# Where the missing d functions live

Take a single s Gaussian $e^{-r^2}$ (exponent 1 bohr⁻²) as the large-component basis. Unrestricted kinetic balance puts all its derivatives, with both spins, into the small component. One of them is $\varphi = z\,e^{-r^2}\!\uparrow$. Since $\sigma\cdot p$ conserves $j$, the s function supplies only the $j=1/2$ part of $\varphi$, one third of its squared norm. The other two thirds have $j=3/2$, and their preimage $\eta$ must be a d function. For d functions with $j=3/2$ and radial part $f$, $\sigma\cdot p$ acts, up to a constant factor, as

$$f' + \frac{3f}{r} = \frac{1}{r^3}\,\frac{d}{dr}\left(r^3 f\right).$$

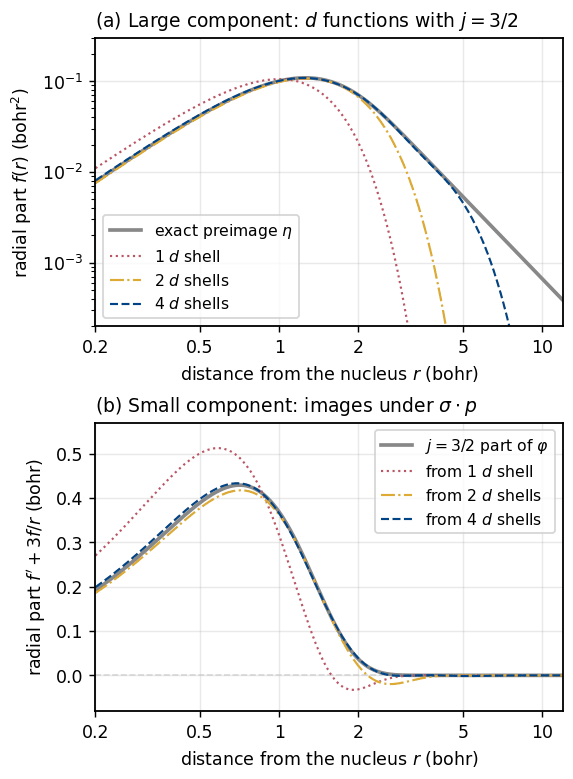

## The tail

Setting this equal to the target $r e^{-r^2}$ and integrating outwards from the nucleus gives

$$r^3 f(r) = \int_0^r s^4 e^{-s^2}\,ds .$$

Beyond about 3 bohr the grey target in (b) has died out, so the integral has stopped growing and $f = C/r^3$. This is the straight grey line on the right of (a), and its height at 10 bohr, multiplied by $10^3$, gives $C$ in bohr⁵. The preimage is normalizable, but it reaches far beyond the function it produces.

## The price of a Gaussian tail

The coloured curves are sums of d Gaussians with exponents 1, ½, ¼, …, fitted so that their images match the target in the least-squares sense. For any such sum $r^3 f$ vanishes at both ends, so its image $w$ obeys

$$\int_0^\infty r^3\, w(r)\,dr = 0 .$$

The target is positive everywhere, so no finite sum can reproduce it exactly: each image must turn negative somewhere. Find where the red dotted curve in (b) first crosses zero, then go straight up to (a). At that distance $r^3 f$ has its maximum, so the red curve there runs parallel to the grey tail. Farther out it falls more steeply, and its image is negative.

More shells cannot remove the negative lobe, but they can move it outwards, where the weight $r^3$ makes it cheap. A lobe at distance $R$, with a width of order $R$, needs a depth of only about $C/R^4$. The yellow lobe lies near 2.6 bohr. The blue curve in (a) leaves the grey line near 5 bohr, so its main lobe should be shallower by $(5/2.6)^4 \approx 14$. Divide the yellow depth in (b) by that and the result is lost in the line width.

The squared error falls faster still, as depth² × $R^3 \sim R^{-5}$, here a factor of about 26. The computed fraction of $\varphi$ left outside the image of the large space drops from 0.020 with two d shells to 0.00078 with four, also a factor of about 26. Such close agreement is more than a scaling estimate can promise.

So $\varphi$ is within the range of $\sigma\cdot p$ all along. What the s-only basis lacks is its preimage, and each added stretch of the $r^{-3}$ tail brings that preimage closer.